A metal adatom on WSe₂ hops alternately between two kinds of hollow, called fcc-like and hcp-like, with escape barriers $E_1$ and $E_2$. We ask which surface and temperature let it spread over a root-mean-square (rms) distance of 1000 nm within an allowed time. Each pair of hops includes one wait in each kind of hollow, so the travel time is proportional to $1/k_1+1/k_2$, where $k_1$ and $k_2$ are the two escape rates.

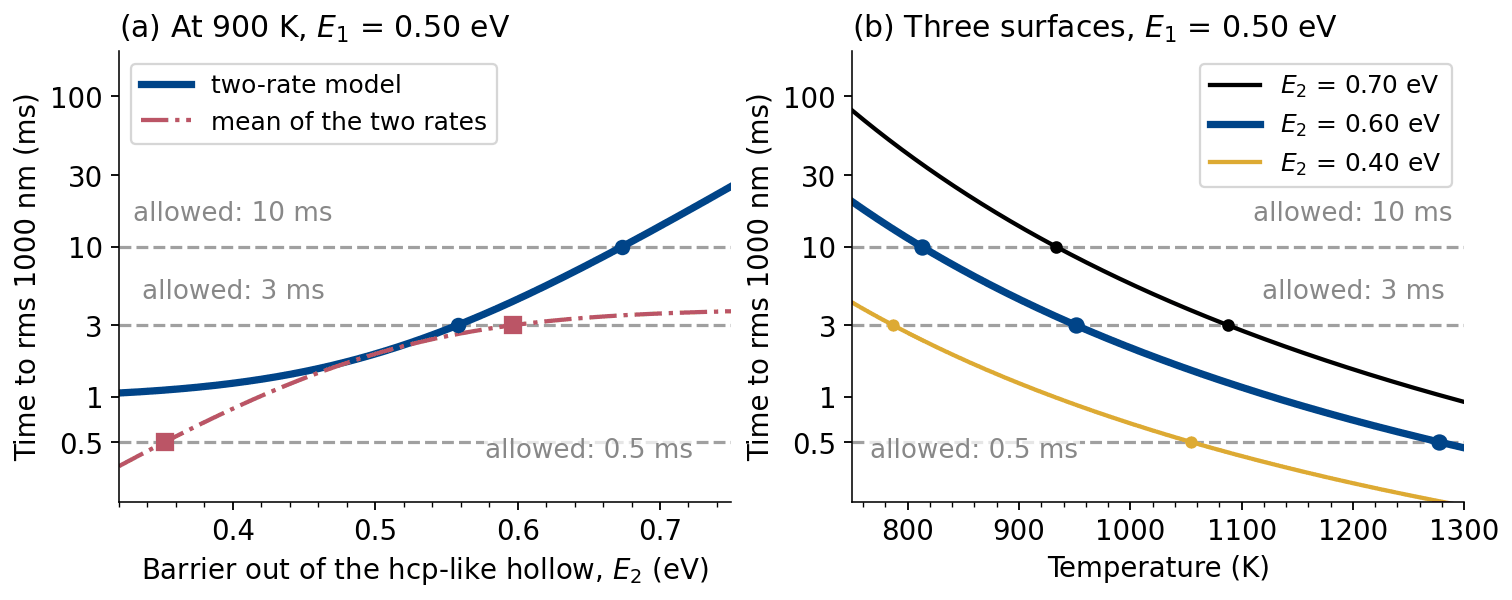

**Figure 1. Travel time of a lone adatom in a two-rate hopping model.** (a) Time against $E_2$ at 900 K; the dash-dotted curve replaces both rates by their mean. (b) Time against temperature for three surfaces. Dashed lines mark allowed times, and symbols mark where curves meet them. Throughout, $E_1=0.50$ eV, the hop length is 0.19 nm and both rates share a prefactor of $3\times10^{12}$ s⁻¹. Barriers and prefactor are assumed round values, not data for a particular metal. The terrace is free of steps, traps and other adatoms.

At 900 K and with 3 ms allowed, suitable surfaces lie to the left of the blue circle on the 3 ms line in Fig. 1a. The mean rate would extend the choice to the salmon square on the same line, where the two-rate time is already about 4.5 ms. For a limit of 0.5 ms, changing $E_2$ alone cannot help. At $E_2=0.50$ eV the two waits contribute equally, so removing the hcp-like wait altogether would halve the time read from the blue curve there. The remaining half is still about twice the allowed 0.5 ms. It belongs to the fcc-like hollow, and shortening it requires a lower $E_1$ or a hotter surface.

Figure 1b gives the temperature needed. For 0.5 ms, the surface with $E_2=0.40$ eV is the practical choice: the 0.60 eV surface must be roughly 220 K hotter, and the 0.70 eV surface misses the limit even at 1300 K. For 3 ms, all three surfaces qualify, each at temperatures to the right of its own marker.

A working temperature also needs a margin for uncertain barriers. Suppose that the 0.60 eV surface is chosen for the 3 ms limit, but both barriers are really 0.05 eV higher than assumed. Near 1040 K, where $k_BT=0.0896$ eV ($k_B$ is Boltzmann's constant), this lengthens the journey by a factor $e^{0.05/0.0896}\approx1.75$. The planned time should therefore be at most $3/1.75\approx1.7$ ms, which on the logarithmic axis lies almost midway between the 1 and 3 ms ticks. The blue curve passes this height just below 1040 K, so 1040 K is a sound setting. The distance from there back to the blue marker on the 3 ms line is the price of the margin, in kelvin.